# Maximum-likelihood mean and variance with readings below a detection limit

A moisture analyser on a purified nitrogen line is taken to return a number when the reading reaches the detection limit, and the entry "below limit" otherwise. The entries without a number still carry information about the mean and the variance. This tutorial derives the estimates that use both kinds of entry, shows that they are the unique maximum of the likelihood, and reduces their calculation to one equation in one unknown.

## 1. Premises and notation

Let $w$ be the moisture reading as a mole fraction in ppb (parts in $10^9$), and let $x=\ln(w/1\ \text{ppb})$. The premises are:

1. The $n$ values of $x$, including those hidden by the limit, are independent draws from one normal distribution with unknown mean $\mu$ and unknown standard deviation $\sigma>0$.
2. The detection limit $w_L$ is known and fixed before the readings are taken. Its logarithm is $L=\ln(w_L/1\ \text{ppb})$.
3. A value $x\ge L$ is reported as a number. A value $x<L$ is reported as "below limit".
4. There are $c\ge1$ entries below the limit and $r=n-c\ge2$ numerical readings $x_1,\dots,x_r$, which are not all equal.

The numerical readings are summarised by

$$\bar x=\frac1r\sum_{i=1}^r x_i,\qquad s^2=\frac1r\sum_{i=1}^r(x_i-\bar x)^2,\qquad d=\bar x-L .$$

The divisor in $s^2$ is $r$, not $r-1$. Premise 4 gives $s^2>0$. Since every $x_i\ge L$ and they are not all equal, it also gives $d>0$.

The standard normal density and distribution function are

$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad \Phi(u)=\int_{-\infty}^u\varphi(z)\,dz,$$

and two ratios built from them are used throughout:

$$\lambda(u)=\frac{\varphi(u)}{\Phi(u)},\qquad Y(u)=\frac cr\,\lambda(u).$$

**Result to be derived.** The maximum-likelihood estimates satisfy

$$\boxed{\;\hat\mu=\bar x-q\,(\bar x-L),\qquad \hat\sigma^2=s^2+q\,(\bar x-L)^2,\qquad q=\frac{Y(\hat u)}{Y(\hat u)-\hat u}\;}$$

with $\hat u=(L-\hat\mu)/\hat\sigma$.

## 2. The likelihood

A numerical reading $x_i$ contributes its probability density, $\varphi((x_i-\mu)/\sigma)/\sigma$. An entry below the limit contributes the probability of that event, $P(x<L)=\Phi((L-\mu)/\sigma)$. By independence the contributions multiply, so the log-likelihood is

$$\ell=c\ln\Phi\!\left(\frac{L-\mu}{\sigma}\right)-r\ln\sigma-\frac1{2\sigma^2}\sum_{i=1}^r(x_i-\mu)^2-\frac r2\ln2\pi .$$

Working with $w$ instead of $x$ would multiply each density by $1/w_i$. These factors contain neither $\mu$ nor $\sigma$, so the location of the maximum would be the same.

The algebra becomes short in the coordinates

$$u=\frac{L-\mu}{\sigma},\qquad \theta=\frac1\sigma .$$

They are equivalent to $(\mu,\sigma)$, because the inverse relations $\sigma=1/\theta$ and $\mu=L-u/\theta$ give one pair $(\mu,\sigma)$ for each real $u$ and each $\theta>0$. A standardised reading becomes

$$\frac{x_i-\mu}{\sigma}=\frac{x_i-L}{\sigma}+\frac{L-\mu}{\sigma}=\theta(x_i-L)+u .$$

The mean of these $r$ quantities is $\theta d+u$, and their variance with divisor $r$ is $\theta^2s^2$. A mean square is the squared mean plus the variance, hence

$$\sum_{i=1}^r\left(\frac{x_i-\mu}{\sigma}\right)^2=r\left[(\theta d+u)^2+\theta^2s^2\right].$$

The log-likelihood is therefore

$$\ell(u,\theta)=c\ln\Phi(u)+r\ln\theta-\frac r2\left[(\theta d+u)^2+\theta^2s^2\right]-\frac r2\ln2\pi .$$

The data enter through $c$, $r$, $d$ and $s^2$.

## 3. There is one maximum

Setting derivatives to zero finds stationary points. Two steps show that there is one such point and that it is the global maximum.

**A maximum exists.** Since $\ln\Phi(u)\le0$,

$$\ell(u,\theta)\le r\ln\theta-\frac r2\left[(\theta d+u)^2+\theta^2s^2\right]-\frac r2\ln2\pi .$$

The right-hand side tends to $-\infty$ when $\theta\to0$, through the logarithm. It does so when $\theta\to\infty$, because $s^2>0$ and the quadratic term outgrows the logarithm. Both limits hold uniformly in $u$. With $\theta$ confined between two positive bounds, it tends to $-\infty$ when $|u|\to\infty$. The points at which $\ell$ is at least as large as at some chosen point thus form a closed and bounded set with $\theta$ bounded away from zero. The continuous function $\ell$ attains its maximum there.

**The log-likelihood is strictly concave.** From $\varphi'=-u\varphi$ and $\Phi'=\varphi$,

$$\lambda'(u)=\frac{-u\varphi\Phi-\varphi^2}{\Phi^2}=-\lambda(\lambda+u).$$

The factor $\lambda+u$ is positive. For $u\ge0$ this follows from $\lambda>0$. For $u<0$, the ratio $z/u$ exceeds 1 for all $z<u$, so

$$\Phi(u)<\int_{-\infty}^u\frac zu\,\varphi(z)\,dz=-\frac{\varphi(u)}{u}=\frac{\varphi(u)}{|u|},$$

which is the statement $\lambda(u)>|u|=-u$. Hence $\lambda$ is strictly decreasing.

Since $(\ln\Phi)'=\lambda$, the second derivatives of $\ell$ are

$$\ell_{uu}=-r-c\lambda(\lambda+u),\qquad \ell_{u\theta}=-rd,\qquad \ell_{\theta\theta}=-\frac r{\theta^2}-r(d^2+s^2).$$

The first is negative. The determinant of the matrix of second derivatives is

$$\left[r+c\lambda(\lambda+u)\right]r\left(\frac1{\theta^2}+d^2+s^2\right)-r^2d^2\;>\;r^2\left(\frac1{\theta^2}+s^2\right)>0 .$$

A symmetric two-by-two matrix with negative first entry and positive determinant is negative definite, so $\ell$ is strictly concave in $(u,\theta)$. A strictly concave function has at most one stationary point, and such a point is its global maximum. Together with existence, this gives one stationary point $(\hat u,\hat\theta)$. The change of coordinates is smooth in both directions, so it corresponds to one stationary point $(\hat\mu,\hat\sigma)$ of the original log-likelihood.

## 4. The two likelihood equations

**Derivative with respect to $u$.** Setting it to zero gives

$$c\lambda(u)-r(\theta d+u)=0 .$$

Division by $r$ and use of $Y=c\lambda/r$ yield

$$\theta d=Y-u .\tag{1}$$

The left-hand side is positive, so $Y>u$ at the maximum, and the denominator of $q$ is positive. With $\theta=1/\sigma$,

$$\sigma=\frac d{Y-u}.\tag{2}$$

**Derivative with respect to $\theta$.** Setting it to zero gives

$$\frac r\theta-r\left[d(\theta d+u)+\theta s^2\right]=0 .$$

Multiplication by $\theta/r$ yields

$$1=\theta^2(s^2+d^2)+u\theta d .\tag{3}$$

**The mean.** By definition $\mu=L-u\sigma$, and $L=\bar x-d$. With (2),

$$\mu=\bar x-d-\frac{u\,d}{Y-u}=\bar x-d\,\frac{(Y-u)+u}{Y-u}=\bar x-\frac Y{Y-u}\,d=\bar x-q\,d .$$

**The variance.** Multiply (3) by $\sigma^2=1/\theta^2$:

$$\sigma^2=s^2+d^2+u\sigma d .$$

Insert (2) in the last term:

$$\sigma^2=s^2+d^2\left(1+\frac u{Y-u}\right)=s^2+\frac Y{Y-u}\,d^2=s^2+q\,d^2 .$$

With $d=\bar x-L$ these are the two boxed formulas.

## 5. One equation for $\hat u$

The boxed formulas contain $\hat u$, which itself depends on $\hat\mu$ and $\hat\sigma$. Eliminating $\theta$ closes the system. Put $\theta=(Y-u)/d$ from (1) into (3), and define $k=s^2/d^2$:

$$1=(Y-u)^2(k+1)+u(Y-u)=k(Y-u)^2+Y(Y-u).$$

The unknown $\hat u$ is therefore a root of

$$g(u)=1-Y(u)\,[Y(u)-u]-k\,[Y(u)-u]^2,\qquad\text{with } Y(u)>u .\tag{4}$$

Conversely, take a root of $g$ with $Y>u$ and set $\theta=(Y-u)/d>0$. Then (1) holds by construction, and reading the elimination backwards gives (3). Each such root is thus a stationary point of $\ell$, and Section 3 shows that there is one.

**A bracket for the root.** Since $\lambda$ is strictly decreasing, $Y(u)-u$ is strictly decreasing too. It is positive at $u=0$. At $u=Y(0)>0$ it is negative, because $Y(Y(0))<Y(0)$. It therefore vanishes at one point $u^*$ with $0<u^*<Y(0)$, and the condition $Y>u$ means $u<u^*$. At that point $g(u^*)=1$.

For $u<0$, Section 3 gives $\lambda>|u|$, so $Y>(c/r)|u|$. Also $Y-u>|u|$. Hence

$$g(u)<1-\left(\frac cr+k\right)u^2\qquad(u<0),$$

and $g$ is negative for every $u\le u_-$, where

$$u_-=-\frac1{\sqrt{c/r+k}} .$$

The function changes sign between $u_-$ and $u^*$, so the root lies there. Because it is the single root below $u^*$, $g$ is negative to its left and positive between it and $u^*$.

**Is the estimated mean above the limit?** The sign of $g(0)$ answers this before the root is computed. From $\varphi(0)=1/\sqrt{2\pi}$ and $\Phi(0)=1/2$ follows $Y(0)=(c/r)\sqrt{2/\pi}$, so

$$g(0)=1-(1+k)\,\frac2\pi\left(\frac cr\right)^2 .$$

If $g(0)>0$, then $\hat u<0$ and $\hat\mu>L$. The bracket then shortens to $u_-<\hat u<0$. If $g(0)<0$, then $\hat u>0$ and $\hat\mu<L$.

## 6. What the estimates do with the hidden readings

The moments of a standard normal variable $z$ below $u$ follow from $\varphi'(z)=-z\varphi(z)$ and one integration by parts:

$$E(z\mid z<u)=\frac{-\varphi(u)}{\Phi(u)}=-\lambda,\qquad E(z^2\mid z<u)=\frac{\Phi(u)-u\varphi(u)}{\Phi(u)}=1-u\lambda .$$

For $x=\mu+\sigma z$ this means $E(x\mid x<L)=\mu-\sigma\lambda$.

In the rest of this section $\mu$, $\sigma$ and $u$ stand for the estimates. Equation (2) gives $\bar x-\mu=d+u\sigma=\sigma Y$. Now complete the data set by giving each hidden reading its conditional mean:

$$\frac{r\bar x+c(\mu-\sigma\lambda)}n=\frac{r\mu+r\sigma Y+c\mu-c\sigma\lambda}n=\mu,$$

because $rY=c\lambda$. The estimate $\hat\mu$ is the mean of the data completed in this way, with the conditional mean evaluated at the estimates themselves.

The variance behaves likewise. Write (3) as $\sigma^2=s^2+d(d+u\sigma)=s^2+d\sigma Y$. Since $d=\sigma(Y-u)$, this gives $s^2=\sigma^2(1+uY-Y^2)$, and therefore $s^2+(\bar x-\mu)^2=\sigma^2(1+uY)$. With each hidden squared deviation replaced by its conditional mean $\sigma^2(1-u\lambda)$, the completed mean square about $\mu$ is

$$\frac{r\sigma^2(1+uY)+c\sigma^2(1-u\lambda)}n=\sigma^2 .$$

**Comparison with two shortcuts.** The first shortcut drops the hidden readings and uses $\bar x$ and $s$. Since $q>0$ and $d>0$, the boxed formulas give $\hat\mu<\bar x$ and $\hat\sigma>s$.

The second shortcut sets each hidden reading equal to $L$. Its mean and variance (divisor $n$) are

$$m_L=\frac{r\bar x+cL}n=\bar x-\frac cn\,d,\qquad s_L^2=\frac rn\,s^2+\frac{rc}{n^2}\,d^2 .$$

The conditional mean of a value below $L$ is less than $L$, so the completed-data formula gives $\hat\mu<m_L$. Comparison with $\hat\mu=\bar x-qd$ shows $q>c/n$. Since $r/n<1$,

$$s_L^2<s^2+\frac cn\,d^2<s^2+q\,d^2=\hat\sigma^2 .$$

Under the premises, both shortcuts thus give a higher centre and a smaller spread than maximum likelihood.

## 7. Check in the limit of many readings

Let the true parameters be $\mu$ and $\sigma$, and let $u_0=(L-\mu)/\sigma$. By the law of large numbers, as $n\to\infty$ the ratio $c/r$ tends to $\Phi(u_0)/[1-\Phi(u_0)]$. Hence $Y(u_0)$ tends to

$$h=\frac{\varphi(u_0)}{1-\Phi(u_0)} .$$

The moments above the limit are, by the same integrations as in Section 6,

$$E(z\mid z\ge u_0)=h,\qquad E(z^2\mid z\ge u_0)=1+u_0h .$$

Therefore $\bar x\to\mu+\sigma h$, $d\to\sigma(h-u_0)$ and $s^2\to\sigma^2(1+u_0h-h^2)$. These limits satisfy (4) at $u=u_0$, because

$$1-h(h-u_0)-(1+u_0h-h^2)=0 .$$

With $q=h/(h-u_0)$ the boxed formulas return

$$\mu+\sigma h-\sigma h=\mu,\qquad \sigma^2(1+u_0h-h^2)+\sigma^2h(h-u_0)=\sigma^2 .$$

With the limiting statistics inserted, the formulas recover the true mean and variance.

## 8. Numerical illustration: moisture in purified nitrogen

Take a made-up series of 12 readings with detection limit $w_L=$ 0.50 ppb. Of these, $c=$ 4 are below the limit and $r=$ 8 are numerical:

| Reading | $w$ (ppb) | $x=\ln(w/1\ \text{ppb})$ |
|---|---|---|
| 1 | 0.55 | -0.5978 |
| 2 | 0.62 | -0.4780 |
| 3 | 0.71 | -0.3425 |
| 4 | 0.80 | -0.2231 |
| 5 | 0.94 | -0.0619 |
| 6 | 1.10 | 0.0953 |
| 7 | 1.35 | 0.3001 |
| 8 | 1.80 | 0.5878 |

**Step 1: summaries.** The limit on the log scale is $L=$ -0.6931. The numerical readings give $\bar x=$ -0.0900 and $s^2=$ 0.1421. Hence $d=$ 0.6031 and $k=s^2/d^2=$ 0.3906.

**Step 2: bracket.** The sign test gives $g(0)=$ 0.7787, which is positive. The estimated mean therefore lies above the limit, and the root lies between $u_-=$ -1.0596 and 0.

**Step 3: root.** Solving $g(u)=0$ in this bracket gives $\hat u=$ -0.4744. There $Y=$ 0.5612, and $q=Y/(Y-\hat u)=$ 0.5419.

**Step 4: estimates.** The boxed formulas give $\hat\mu=$ -0.4169 and $\hat\sigma^2=$ 0.3392, so $\hat\sigma=$ 0.5824. Recomputing $(L-\hat\mu)/\hat\sigma$ returns -0.4744, in agreement with Step 3.

The logarithm is increasing, so the median of $w$ is $e^\mu$ ppb. By the invariance of maximum-likelihood estimates under a change of parameter, its estimate is $e^{\hat\mu}$ ppb. The three treatments of the same series compare as follows:

| Treatment of hidden readings | Centre of $x$ | $e^{\text{centre}}$ (ppb) | Standard deviation of $x$ |
|---|---|---|---|
| Dropped | -0.090 | 0.914 | 0.377 |
| Set equal to $L$ | -0.291 | 0.747 | 0.419 |
| Maximum likelihood | -0.417 | 0.659 | 0.582 |

The rows agree with the inequalities of Section 6: maximum likelihood gives the lowest centre and the largest spread. For this series, the estimated median moisture level is 0.659 ppb, and the estimated standard deviation of the natural logarithm of the reading is 0.582.

The number $c$ of entries below the limit is varied from 1 to 8 in the figure, with the eight numerical readings and the detection limit of 0.50 ppb held fixed; the curves show $e^{\text{centre}}$ for the three treatments and are drawn continuously between whole values of $c$. Dropping the hidden readings gives the same centre for every $c$, while the other two centres fall as $c$ grows. The maximum-likelihood curve is the lowest throughout, and its distance from the curve for hidden readings set equal to $L$ widens with $c$.

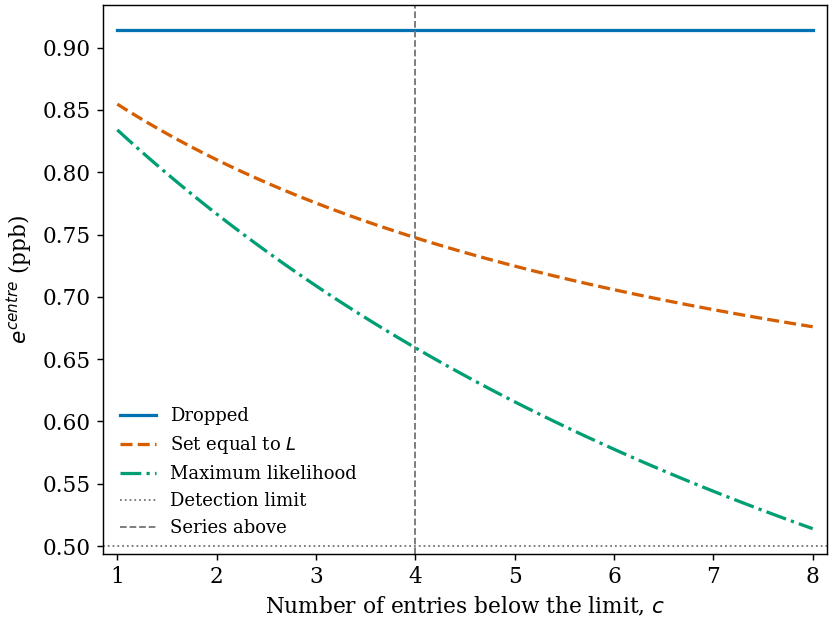

